\section*{Standing waves in a prism-coupled exposure at 193 nm}

\subsection*{Problem}

A prism exposes a resist film with two coherent plane waves of vacuum wavelength $\lambda=193\ \mathrm{nm}$. They travel in the $xz$ plane, symmetrically about the film normal, and each has numerical aperture $\mathrm{NA}=1.5$. All interfaces are plane, parallel and laterally uniform. The resist has thickness $d=150\ \mathrm{nm}$ and is modelled as isotropic, nonmagnetic and lossless, with an assumed refractive index $n=1.7$.

The $z$ axis points down into the substrate, whose surface is $z=0$. Fields vary as $e^{-i\omega t}$, and amplitudes are peak values. In the resist each beam has a total downward wave of amplitude $A=100\ \mathrm{V\,mm^{-1}}$, which includes all light returned downward by the upper interface. The two beams are in phase at $x=0$ in their tangential electric fields.

The substrate reflection coefficient $r=\rho e^{i\varphi}$ is the ratio of upward to downward \emph{tangential electric field} at $z=0$. The model assumes $\rho=0.2$ and $\varphi=\pi$ for both polarisations. In s polarisation the electric field lies along $y$; in p polarisation it lies in the $xz$ plane.

\begin{enumerate}
\item[(a)] Find the angle $\theta$ in the resist and the lateral and vertical periods of the energy pattern.
\item[(b)] Derive the laterally averaged electric energy density for each polarisation.
\item[(c)] Calculate the standing-wave contrast for each polarisation.
\item[(d)] Calculate the averaged energy density at the substrate surface for each polarisation.
\item[(e)] Find the numerical aperture at which the averaged p modulation vanishes, and explain the cancellation.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Angle and periods.}
The lateral wavevector is conserved at each interface, so
\begin{equation}
\sin\theta=\frac{\mathrm{NA}}{n}=\frac{1.5}{1.7}=0.882,
\qquad \theta=61.9^\circ .
\end{equation}
The wavevector components in the resist are
\begin{equation}
p=\frac{2\pi n\sin\theta}{\lambda},\qquad
q=\frac{2\pi n\cos\theta}{\lambda}.
\end{equation}
The two beams interfere laterally with phases $px$ and $-px$, whose difference advances by $2\pi$ over one period. The downward and upward waves interfere vertically with a phase that changes by $2qz$. The periods are therefore
\begin{equation}
\Lambda_x=\frac{\pi}{p}=\frac{\lambda}{2n\sin\theta}=64.3\ \mathrm{nm},
\qquad
\Lambda_z=\frac{\pi}{q}=\frac{\lambda}{2n\cos\theta}=120.6\ \mathrm{nm}.
\end{equation}
Since $\Lambda_z<d$, the film contains a full vertical period, and both extremes of the standing wave occur within it.

\paragraph{(b) Averaged energy density.}
Define the sum and difference of the vertical waves,
\begin{equation}
U_\pm=e^{iqz}\pm r e^{-iqz},\qquad
|U_\pm|^2=1+\rho^2\pm2\rho\cos(2qz-\varphi).
\label{eq:U}
\end{equation}

For s polarisation the downward and upward fields are parallel. The two beams add to
\begin{equation}
E_y=2\cos(px)\,A\,U_+ .
\end{equation}

For p polarisation, $\nabla\cdot\mathbf E=0$ fixes the normal component of each plane wave. A downward wave with lateral wavevector $+p$ has $E_z=-(p/q)E_x$, and the corresponding upward wave has $E_z=+(p/q)E_x$. Thus reflection multiplies $E_x$ by $r$ and $E_z$ by $-r$. With $p/q=\tan\theta$ and the second beam obtained by $p\to-p$, the sum is
\begin{equation}
E_x=2\cos\theta\cos(px)\,A\,U_+,\qquad
E_z=-2i\sin\theta\sin(px)\,A\,U_- .
\label{eq:pfield}
\end{equation}

The time-averaged electric energy density is $u=\tfrac14\varepsilon_0n^2|\mathbf E|^2$. Over one lateral period, $\cos^2(px)$ and $\sin^2(px)$ both average to $1/2$. Hence
\begin{align}
\langle u_s\rangle&=\tfrac12\varepsilon_0n^{2}A^{2}\,|U_+|^2,\\
\langle u_p\rangle&=\tfrac12\varepsilon_0n^{2}A^{2}
\left(\cos^2\theta\,|U_+|^2+\sin^2\theta\,|U_-|^2\right).
\end{align}
Inserting \eqref{eq:U} and using $\cos^2\theta-\sin^2\theta=\cos2\theta$ gives
\begin{align}
\langle u_s\rangle&=\tfrac12\varepsilon_0n^{2}A^{2}
\left[1+\rho^2+2\rho\cos(2qz-\varphi)\right],\label{eq:us}\\
\langle u_p\rangle&=\tfrac12\varepsilon_0n^{2}A^{2}
\left[1+\rho^2+2\rho\cos2\theta\,\cos(2qz-\varphi)\right].\label{eq:up}
\end{align}
For equal $\rho$ and equal $A$, the amplitude of the averaged p modulation is $|\cos2\theta|$ times that of the s modulation. This ratio of amplitudes does not require equal reflection phases. With equal phases, as here, the sign of $\cos2\theta$ also tells whether the maxima of the two patterns coincide or are interchanged with minima.

\paragraph{(c) Contrast.}
Let $V=(u_{\max}-u_{\min})/(u_{\max}+u_{\min})$, taken over depth for the laterally averaged density. Equations \eqref{eq:us} and \eqref{eq:up} give
\begin{equation}
V_s=\frac{2\rho}{1+\rho^2}=0.385,\qquad
V_p=|\cos2\theta|\,V_s .
\end{equation}
The angular factor is
\begin{equation}
\cos2\theta=1-2\left(\frac{\mathrm{NA}}{n}\right)^2=-0.557,
\end{equation}
so that $V_p=0.214$. The contrasts are dimensionless. The negative factor means that the p pattern is reversed relative to the s pattern.

\paragraph{(d) Energy density at the substrate.}
The common prefactor, with $A$ converted to $\mathrm{V\,m^{-1}}$, is
\begin{equation}
u_0=\tfrac12\varepsilon_0n^{2}A^{2}=0.128\ \mathrm{J\,m^{-3}} .
\end{equation}
At $z=0$ and $\varphi=\pi$ the cosine in \eqref{eq:us} and \eqref{eq:up} equals $-1$. Therefore
\begin{align}
\langle u_s(0)\rangle&=u_0(1-\rho)^2
=0.0819\ \mathrm{J\,m^{-3}},\\
\langle u_p(0)\rangle&=u_0\left(1+\rho^2-2\rho\cos2\theta\right)
=0.162\ \mathrm{J\,m^{-3}} .
\end{align}
The depth average over a full vertical period is the same for both polarisations,
\begin{equation}
\bar u=u_0(1+\rho^2)=0.133\ \mathrm{J\,m^{-3}} .
\end{equation}
The substrate surface is thus a minimum for s polarisation and a maximum for p polarisation. Half a vertical period above it, at a height of $60.3\ \mathrm{nm}$, the s density has its maximum and the p density its minimum.

How do the two standing waves compare through the whole depth of the film? The plot shows $\langle u_s\rangle$ and $\langle u_p\rangle$ against the height $-z$ above the substrate, for $\mathrm{NA}=1.5$, $n=1.7$, $\rho=0.2$ and $\varphi=\pi$. Both oscillate about the same mean $\bar u$ with the same period, but the p curve has the smaller swing and its maxima lie at the minima of the s curve.

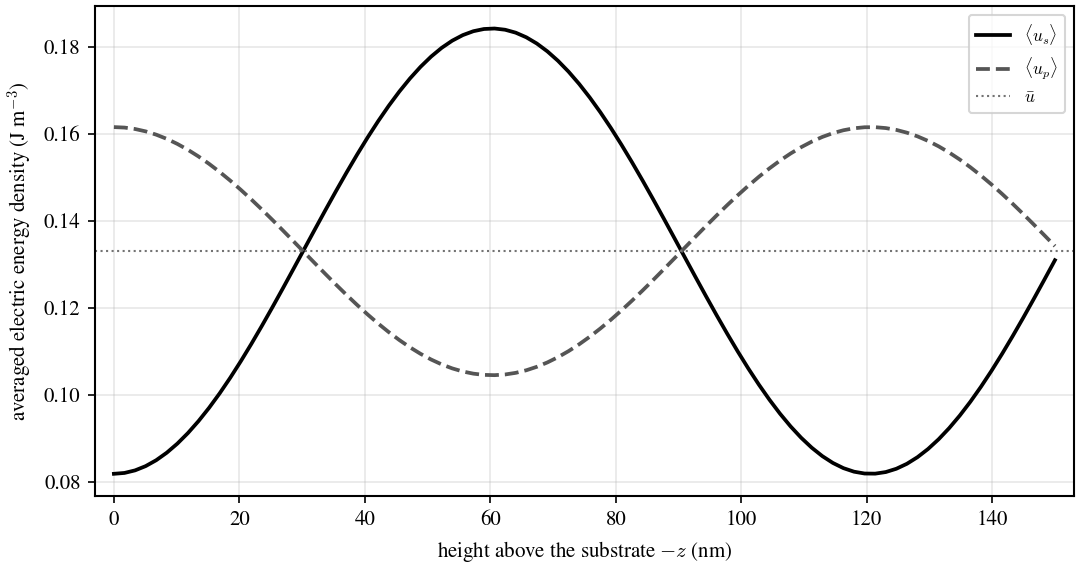

\paragraph{(e) Vanishing modulation.}
The averaged p modulation vanishes when $\cos2\theta=0$, hence at $\theta=\pi/4$ and
\begin{equation}
\mathrm{NA}_0=\frac{n}{\sqrt2}=1.20.
\end{equation}
The given aperture exceeds $\mathrm{NA}_0$, in agreement with the reversal found in (d).

The cancellation belongs to the lateral average. By \eqref{eq:pfield}, the planes $\cos^2(px)=1$ contain only $E_x$, with vertical dependence $|U_+|^2$. The planes $\sin^2(px)=1$ contain only $E_z$, with vertical dependence $|U_-|^2$. Each local pattern has the full contrast $V_s$, but their maxima and minima are interchanged. Averaging weights them by $\cos^2\theta$ and $\sin^2\theta$. At $\theta=\pi/4$ the weights are equal and the modulations cancel; at larger angles the $E_z$ pattern prevails.

\paragraph{Results.}
$\theta=61.9^\circ$; $\Lambda_x=64.3\ \mathrm{nm}$; $\Lambda_z=120.6\ \mathrm{nm}$; $V_s=0.385$; $V_p=0.214$, with reversed phase; $\mathrm{NA}_0=1.20$.